# When is $U=\exp\left(-\frac{i}{\hbar}\int H\,dt\right)$ right, and how large is its error otherwise?

## Question

For a constant Hamiltonian the evolution operator is $e^{-iH(t-t_0)/\hbar}$. For a time-dependent Hamiltonian I would like to replace $H(t-t_0)$ by $\int_{t_0}^t H\,dt'$, because that solves the corresponding scalar equation.

Starting from $i\hbar\,\partial_tU=H(t)U$ with $U(t_0,t_0)=1$, how does one prove unitarity, the composition law and the Dyson series? Under what condition is my naive exponential correct, and what is its error when the condition is not met? The case I want to work out is a transmon qubit driven off resonance by a Gaussian pulse.

## Answer

The scalar solution uses the rule $\frac{d}{dt}e^{\Omega}=\dot\Omega\,e^{\Omega}$, whose proof moves $\dot\Omega$ past $\Omega$. For operators that step requires the two to commute. We therefore construct $U$ without this rule, and then compare it with the naive exponential.

### Premises and conventions

1. The state space has finite dimension, so operators are square matrices.
2. $H(t)$ is Hermitian and continuous on a closed, bounded time interval that contains all times used below.
3. In the Schrödinger picture, states evolve as $|\psi(t)\rangle=U(t,t_0)|\psi(t_0)\rangle$, where $U$ obeys the equation in the question.

Define $A(t)=-iH(t)/\hbar$. Then $A^\dagger=-A$, and the problem reads

$$\partial_tU(t,t_0)=A(t)\,U(t,t_0),\qquad U(t_0,t_0)=1. \tag{1}$$

The norm $\|X\|$ is the operator norm, the largest length of $X|\psi\rangle$ for a unit vector $|\psi\rangle$. It obeys the triangle inequality and $\|XY\|\le\|X\|\,\|Y\|$, and multiplication by a unitary matrix leaves it unchanged. The strength of the Hamiltonian over the interval is measured by the dimensionless number

$$K(t)=\int_{t_0}^t\|A(s)\|\,ds=\frac1\hbar\int_{t_0}^t\|H(s)\|\,ds .$$

We take $t\ge t_0$ unless stated otherwise.

### 1. A solution exists: the Dyson series

Integrating (1) and using the initial value gives

$$U(t,t_0)=1+\int_{t_0}^tA(s)\,U(s,t_0)\,ds. \tag{2}$$

Conversely, a continuous solution of (2) is differentiable by the fundamental theorem of calculus and satisfies (1). To solve (2), define

$$U_0=1,\qquad U_n(t)=\int_{t_0}^tA(s)\,U_{n-1}(s)\,ds .$$

Each step puts a new factor on the left, at a later time than all the earlier factors. Written out,

$$U_n(t)=\int_{t_0}^tdt_1\int_{t_0}^{t_1}dt_2\cdots\int_{t_0}^{t_{n-1}}dt_n\,A(t_1)A(t_2)\cdots A(t_n). \tag{3}$$

These terms satisfy

$$\|U_n(t)\|\le\frac{K(t)^n}{n!}. \tag{4}$$

The proof is by induction. The bound holds for $n=0$. If it holds for $n-1$, then $\dot K=\|A\|$ gives

$$\|U_n(t)\|\le\int_{t_0}^t\dot K(s)\,\frac{K(s)^{n-1}}{(n-1)!}\,ds=\frac{K(t)^n}{n!}.$$

By premise 2, $K$ is bounded. The Weierstrass M-test then shows that $\sum_nU_n$ converges absolutely and uniformly, so its sum is continuous and may be integrated term by term:

$$1+\int_{t_0}^tA(s)\sum_{n=0}^\infty U_n(s)\,ds=1+\sum_{n=0}^\infty U_{n+1}(t)=\sum_{n=0}^\infty U_n(t).$$

The sum therefore solves (2), whatever the size of $K$. For $t<t_0$ the same argument works with $|K|$ in place of $K$, so $U(t,t_0)$ exists for both orders of its arguments.

Now let the time-ordering symbol $\mathcal T$ arrange a product so that later times stand to the left. The cube $[t_0,t]^n$ splits into $n!$ regions, one for each ordering of the times, with boundaries of zero volume. On each region, relabelling the variables turns the integral of $\mathcal T[A(t_1)\cdots A(t_n)]$ into (3). The integral over the cube is thus $n!\,U_n$, and

$$\boxed{U(t,t_0)=\sum_{n=0}^\infty\frac{1}{n!}\left(-\frac i\hbar\right)^n\int_{t_0}^t\!dt_1\cdots\int_{t_0}^t\!dt_n\,\mathcal T\big[H(t_1)\cdots H(t_n)\big]} \tag{5}$$

This is the Dyson series. The notation $\mathcal T\exp\left(-\frac i\hbar\int H\,dt\right)$ is defined to mean (5).

### 2. The solution is unitary and unique

The adjoint of (1) is $\partial_tU^\dagger=-U^\dagger A$. Let $Y(t)$ be any matrix solution of $\dot Y=AY$. The product rule gives

$$\frac{d}{dt}\big(U^\dagger Y\big)=-U^\dagger AY+U^\dagger AY=0,$$

so $U^\dagger(t,t_0)\,Y(t)=Y(t_0)$.

First choose $Y=U$. Then $U^\dagger U=1$. A left inverse of a square matrix is also a right inverse, so

$$\boxed{U^\dagger U=UU^\dagger=1} \tag{6}$$

Evolution consequently preserves inner products and total probability.

Next keep $Y$ general and multiply $U^\dagger Y(t)=Y(t_0)$ from the left by $U$:

$$Y(t)=U(t,t_0)\,Y(t_0). \tag{7}$$

Every solution is thus fixed by its value at one time. In particular, (5) is the unique solution of (1).

### 3. The composition law

The initial time in (7) is arbitrary, so we may call it $t_1$. The function $Y(t)=U(t,t_0)$ solves $\dot Y=AY$ and has the value $U(t_1,t_0)$ at $t_1$. Evaluating (7) at $t=t_2$ gives

$$\boxed{U(t_2,t_0)=U(t_2,t_1)\,U(t_1,t_0)} \tag{8}$$

No ordering of the three times was used. Setting $t_2=t_0$ and using (6) yields

$$U(t_0,t_1)=U(t_1,t_0)^{-1}=U(t_1,t_0)^\dagger .$$

### 4. The equation that the naive exponential solves

Write the naive exponential as

$$V(t)=e^{\Omega_1(t)},\qquad \Omega_1(t)=\int_{t_0}^tA(s)\,ds=-\frac i\hbar\int_{t_0}^tH(s)\,ds .$$

Since $\Omega_1$ is anti-Hermitian, $V$ is unitary. A check of unitarity therefore cannot tell $V$ from $U$.

To differentiate $V$, start from two constant matrices $X$ and $Y$ and the product rule

$$\frac{d}{du}\Big(e^{uX}e^{(1-u)Y}\Big)=e^{uX}(X-Y)\,e^{(1-u)Y}.$$

Integration from $u=0$ to $u=1$ gives

$$e^X-e^Y=\int_0^1e^{uX}(X-Y)\,e^{(1-u)Y}\,du. \tag{9}$$

Put $X=\Omega_1(t+\epsilon)$ and $Y=\Omega_1(t)$, divide by $\epsilon$, and let $\epsilon\to0$. Because $\dot\Omega_1=A$, the result is

$$\dot V=\tilde A\,V,\qquad \tilde A=\int_0^1e^{u\Omega_1}A\,e^{-u\Omega_1}\,du. \tag{10}$$

So $V$ solves a Schrödinger equation with the generator $\tilde A$ in place of $A$. To find their difference, use

$$\frac{d}{dr}\Big(e^{r\Omega_1}Ae^{-r\Omega_1}\Big)=e^{r\Omega_1}[\Omega_1,A]\,e^{-r\Omega_1}.$$

Integrating this from $r=0$ to $r=u$ and inserting it in (10) gives

$$\tilde A-A=\int_0^1du\int_0^udr\;e^{r\Omega_1}[\Omega_1,A]\,e^{-r\Omega_1}.$$

The exponentials are unitary, and the triangle of integration has area $1/2$. Hence

$$\|\tilde A-A\|\le\tfrac12\big\|[\Omega_1,A]\big\|. \tag{11}$$

### 5. A bound on the error, and the commuting case

From (1) and (10),

$$\frac{d}{dt}\big(U^\dagger V\big)=U^\dagger(\tilde A-A)V .$$

Integrate from $t_0$, where $U^\dagger V=1$, and take norms. Unitarity gives $\|U^\dagger V-1\|=\|V-U\|$ and removes $U^\dagger$ and $V$ from the norm of the integrand. With (11),

$$\|U-V\|\le\frac12\int_{t_0}^t\big\|[\Omega_1(t_1),A(t_1)]\big\|\,dt_1 .$$

Finally insert $\Omega_1(t_1)=\int_{t_0}^{t_1}A(t_2)\,dt_2$ and apply the triangle inequality once more:

$$\boxed{\|U-V\|\le B\equiv\frac{1}{2\hbar^2}\int_{t_0}^tdt_1\int_{t_0}^{t_1}dt_2\,\big\|[H(t_1),H(t_2)]\big\|} \tag{12}$$

By the definition of the norm, $B$ bounds the error of the evolved vector for every normalised initial state.

If $[H(t_1),H(t_2)]=0$ for all pairs of times in the interval, then $B=0$ and

$$\boxed{U(t,t_0)=\exp\left(-\frac i\hbar\int_{t_0}^tH(s)\,ds\right)} \tag{13}$$

This sufficient condition is met by a constant Hamiltonian, and by a constant Hermitian matrix multiplied by a real function of time.

### 6. The correction to the exponent

To sort the error by powers of the Hamiltonian, replace $H$ by $\lambda H$ with real $\lambda$. By (3), the evolution operator becomes $U(\lambda)=1+Z$, where

$$Z=\lambda U_1+\lambda^2U_2+\lambda^3U_3+\cdots .$$

The bound (4) gives $\|Z\|\le e^{|\lambda|K}-1$, which is less than 1 when $|\lambda|K<\ln2$. Under this condition the logarithmic series

$$\Omega=Z-\tfrac12Z^2+\tfrac13Z^3-\cdots$$

converges and satisfies $e^\Omega=U(\lambda)$. When it is multiplied out, the sum of the norms of all its terms is at most $\sum_{m\ge1}(e^{|\lambda|K}-1)^m/m$, which is finite. We may therefore regroup it as $\Omega=\sum_n\lambda^n\Omega_n$, the Magnus expansion. The first coefficient is $U_1=\Omega_1$, the naive exponent. The next two are

$$\Omega_2=U_2-\tfrac12U_1^2,\qquad \Omega_3=U_3-\tfrac12(U_1U_2+U_2U_1)+\tfrac13U_1^3 .$$

**Second order.** Abbreviate $A_j=A(t_j)$. The product $U_1^2$ is the integral of $A_1A_2$ over a square. Split the square along its diagonal, and exchange the names of the variables in the half with $t_2>t_1$:

$$U_1^2=\int_{t_0}^tdt_1\int_{t_0}^{t_1}dt_2\,(A_1A_2+A_2A_1).$$

The term $U_2$ is the integral of $A_1A_2$ over the same triangle. The integrand of $\Omega_2$ is thus $A_1A_2-\frac12(A_1A_2+A_2A_1)=\frac12[A_1,A_2]$. With $(-i/\hbar)^2=-1/\hbar^2$,

$$\boxed{\Omega_2=-\frac{1}{2\hbar^2}\int_{t_0}^tdt_1\int_{t_0}^{t_1}dt_2\,[H(t_1),H(t_2)]} \tag{14}$$

Comparison with (12) shows that $\|\Omega_2\|\le B$.

**Third order.** Reduce each product to the region $t_1>t_2>t_3$, and write $A_{ijk}=A_iA_jA_k$. In $U_1U_2$ and $U_2U_1$, the time belonging to $U_1$ can be the latest, the middle or the earliest of the three. So $U_1U_2$ has the integrand $A_{123}+A_{213}+A_{312}$, and $U_2U_1$ has $A_{231}+A_{132}+A_{123}$. The cube $U_1^3$ contains all six orders once, and $U_3$ contains $A_{123}$. The integrand of $\Omega_3$ is then

$$\tfrac13(A_{123}+A_{321})-\tfrac16(A_{132}+A_{213}+A_{231}+A_{312}).$$

Expanding the commutators shows that this is the integrand of

$$\Omega_3=\frac16\int_{t_1>t_2>t_3}\Big([A_1,[A_2,A_3]]+[A_3,[A_2,A_1]]\Big)\,dt_1\,dt_2\,dt_3. \tag{15}$$

A commutator of anti-Hermitian matrices is anti-Hermitian. Adding $\Omega_2$ or $\Omega_3$ to the exponent therefore keeps the exponential unitary.

**The leading error.** Put $X=\Omega$ and $Y=\lambda\Omega_1$ in (9). Both exponentials under the integral are $1+O(\lambda)$, so

$$U(\lambda)-e^{\lambda\Omega_1}=\lambda^2\Omega_2+O(\lambda^3).$$

If $\Omega_2$ vanishes, the same argument gives $\lambda^3\Omega_3+O(\lambda^4)$ instead.

Results (5), (6), (8), (12) and (13) rest on the three premises, with the commutation condition added for (13). The convergence of $\Omega_1+\Omega_2+\cdots$ at $\lambda=1$ has been proved under the further condition $K<\ln2$.

### 7. Illustration: a detuned Gaussian pulse on a transmon

**Model.** We model the transmon by two levels, $|0\rangle$ and $|1\rangle$, in the frame rotating at the drive frequency, and take the rotating-wave Hamiltonian as the definition of the model:

$$H(t)=\frac\hbar2\big(\Delta\,\sigma_z+f(t)\,\sigma_x\big),\qquad f(t)=f_0\,e^{-t^2/2\tau^2},\qquad -L\le t\le L .$$

Here $\sigma_z=|1\rangle\langle1|-|0\rangle\langle0|$, $\sigma_x=|1\rangle\langle0|+|0\rangle\langle1|$ and $[\sigma_z,\sigma_x]=2i\sigma_y$. The detuning $\Delta$ is the qubit's angular frequency minus that of the drive, and $f_0>0$. The pulse area is

$$\theta=\int_{-L}^Lf\,dt=\sqrt{2\pi}\,f_0\tau\,\operatorname{erf}\frac{L}{\sqrt2\,\tau}.$$

With $f_j=f(t_j)$ for $j=1,2,3$, the commutator is

$$[H(t_1),H(t_2)]=\frac{i\hbar^2}{2}\,\Delta\,(f_2-f_1)\,\sigma_y .$$

On resonance it vanishes, and (13) holds.

**A general interval.** Take any interval $[a,b]$ within the pulse. In the double integral (14), integrating over the time that does not appear in $f$ gives $f_1$ the weight $t_1-a$ and $f_2$ the weight $b-t_2$. The double integral of $f_1-f_2$ is therefore $2M$, where

$$M=\int_a^b\Big(s-\frac{a+b}{2}\Big)f(s)\,ds .$$

The two exponents and the bound become

$$\Omega_1=-\frac i2\Big(\sigma_x\int_a^bf\,ds+\Delta(b-a)\,\sigma_z\Big),\qquad \Omega_2=\frac i2\,\Delta M\,\sigma_y, \tag{16}$$

$$B=\frac{|\Delta|}{4}\int_a^bdt_1\int_a^{t_1}dt_2\,|f_1-f_2|. \tag{17}$$

**The rising half, $[-L,0]$.** The Gaussian integral gives

$$M=\frac{\theta L}{4}-f_0\tau^2\Big(1-e^{-L^2/2\tau^2}\Big).$$

Because $f$ increases here, $|f_1-f_2|=f_1-f_2$ in (17). Thus $B=|\Delta|M/2=\|\Omega_2\|$.

**The whole pulse, $[-L,L]$.** The integrand of $M$ is now odd, so $\Omega_2=0$ although the Hamiltonians do not commute. The integral in (17) is half the integral over the square $[-L,L]^2$, whose four quadrants contribute equally because $f$ is even. Hence $B$ is four times its value for the rising half.

The leading correction comes from (15). The Pauli commutation relations give

$$[A_1,[A_2,A_3]]=-\frac i2\,\Delta\,(f_3-f_2)\,(f_1\sigma_z-\Delta\,\sigma_x).$$

Adding the term with 1 and 3 exchanged, we get $\Omega_3=-\frac i2(c_x\sigma_x+c_z\sigma_z)$ with

$$c_x=-\frac{\Delta^2}{6}\int(f_1-2f_2+f_3),\qquad c_z=\frac\Delta6\int(2f_1f_3-f_1f_2-f_2f_3),$$

where both integrals run over $L>t_1>t_2>t_3>-L$.

In $c_x$, integrating over the two other times gives $f_1$, $f_2$ and $f_3$ at time $s$ the weights $(L+s)^2/2$, $L^2-s^2$ and $(L-s)^2/2$. They combine to $3s^2-L^2$.

In $c_z$, hold $t_2=s$ fixed and define $\varphi(s)=\int_0^sf\,dt$. The integrals of $f$ after and before $s$ are $\theta/2-\varphi$ and $\theta/2+\varphi$, so the triple integral equals

$$\int_{-L}^L\Big(\frac{\theta^2}{2}-2\varphi^2-\theta Lf+2s\varphi f\Big)ds .$$

The first and third terms cancel. Since $2\varphi f=d(\varphi^2)/ds$, integration by parts turns the last term into $\theta^2L/2-\int\varphi^2ds$. Therefore

$$c_x=\frac{\Delta^2}{6}\int_{-L}^L(L^2-3s^2)f\,ds,\qquad c_z=\frac{\Delta}{12}\Big(\theta^2L-6\int_{-L}^L\varphi^2\,ds\Big), \tag{18}$$

and $\|\Omega_3\|=\frac12\sqrt{c_x^2+c_z^2}$.

**A reference solution.** By the composition law, $U$ is the ordered product of the evolution operators of short slices of length $\delta$. On each slice we use $e^{\Omega_1+\Omega_2}$ from (16). By (9), this differs from $e^{\Omega_1}$ by at most $\|\Omega_2\|\le B$, so by (12) it differs from the slice's evolution operator by at most $2B$. By (17), each slice has $B\le|\Delta|\max|\dot f|\,\delta^3/24$.

Replacing the unitary factors one at a time shows that the total error is at most the sum of the slice errors. The product thus converges to $U$ at least as fast as $\delta^2$.

All these matrices are unitary with determinant 1. A difference $D$ of two of them has rows $(\alpha,\beta)$ and $(-\beta^*,\alpha^*)$, so $D^\dagger D$ is a multiple of the identity and $\|D\|^2=\frac12\operatorname{tr}D^\dagger D$.

**Numbers.** The assumed parameters of the model are a width $\tau$ = 10 ns, a window $L=3\tau$, an area $\theta=\pi/4$ and a detuning $\Delta/2\pi$ = 2 MHz. They give a peak Rabi frequency $f_0/2\pi$ = 5.00 MHz.

For the whole pulse, $K=\frac12\int\sqrt{\Delta^2+f^2}\,dt$ is 0.593. This is below $\ln2$, so the series for the exponent converges on both intervals. The rising half has $M$ = 2.78 ns, and (18) gives $c_x$ = 0.0126 and $c_z$ = −0.0171 for the whole pulse.

The reference uses 24 equal slices across the whole pulse. Using 12 instead changes it by 1.8 × 10⁻⁶ in norm.

| Quantity | Rising half | Whole pulse |
|---|---|---|
| Bound $B$ | 0.0175 | 0.0700 |
| Error of the naive exponential | 0.0174 | 0.0104 |
| Leading correction to the exponent | $\Omega_2$ | $\Omega_3$ |
| Norm of that correction | 0.0175 | 0.0106 |
| Error with that correction included | 8.6 × 10⁻⁴ | 2.9 × 10⁻⁴ |

On both intervals the naive error obeys (12) and differs from the norm of the leading correction by less than a tenth of that norm. Including the correction in the exponent reduces the error by more than a factor of ten.

The leading correction $\|\Omega_3\|$ for the whole pulse stays below $\|\Omega_2\|$ for the rising half at every detuning plotted, although the bound $B$ for the whole pulse is four times as large. The curves hold $\tau$ = 10 ns, $L=3\tau$ and $\theta=\pi/4$ fixed, and the two points are the naive errors from the table, each close to its leading correction. All three curves vanish linearly towards resonance, while $\|\Omega_3\|$ bends upward at larger detuning because $c_x\propto\Delta^2$.

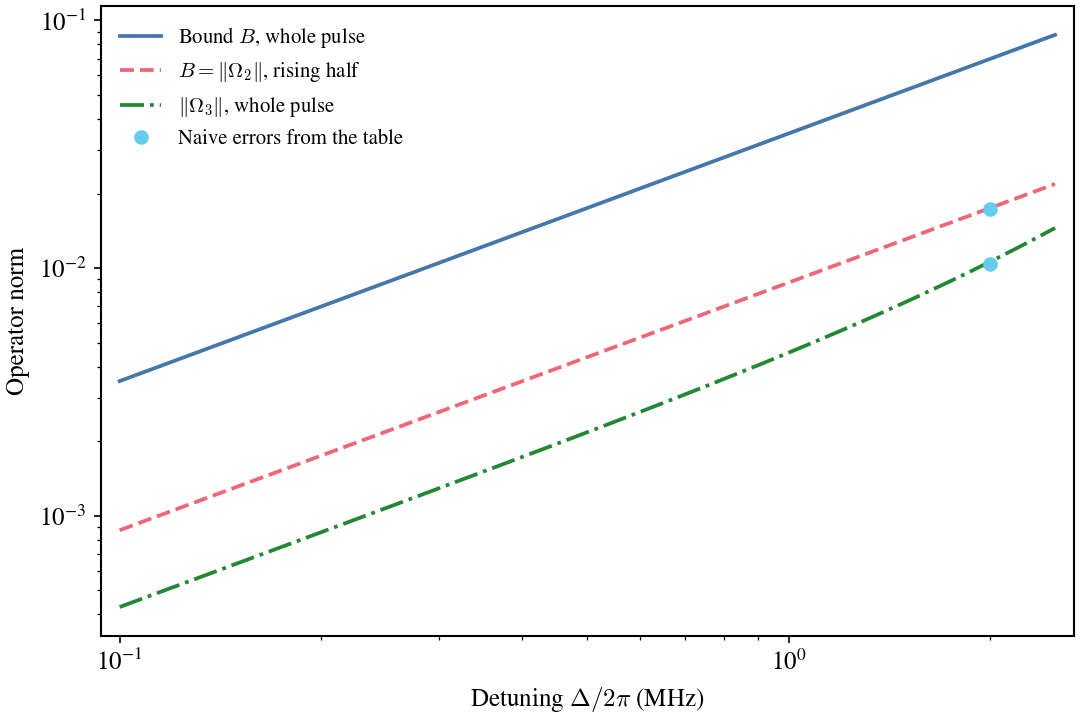

For a qubit that starts in $|0\rangle$, the excitation probability after the whole pulse is $P=|\langle1|U|0\rangle|^2$. The naive exponent is a rotation through the angle $\rho=\sqrt{\theta^2+4\Delta^2L^2}$ about an axis with $x$ component $\theta/\rho$, so it predicts

$$P_{\text{naive}}=\frac{\theta^2}{\rho^2}\,\sin^2\frac\rho2 .$$

This equals 0.1396, below the model's reference value of 0.1442. With $\Omega_3$ added to the exponent, the prediction is 0.1441.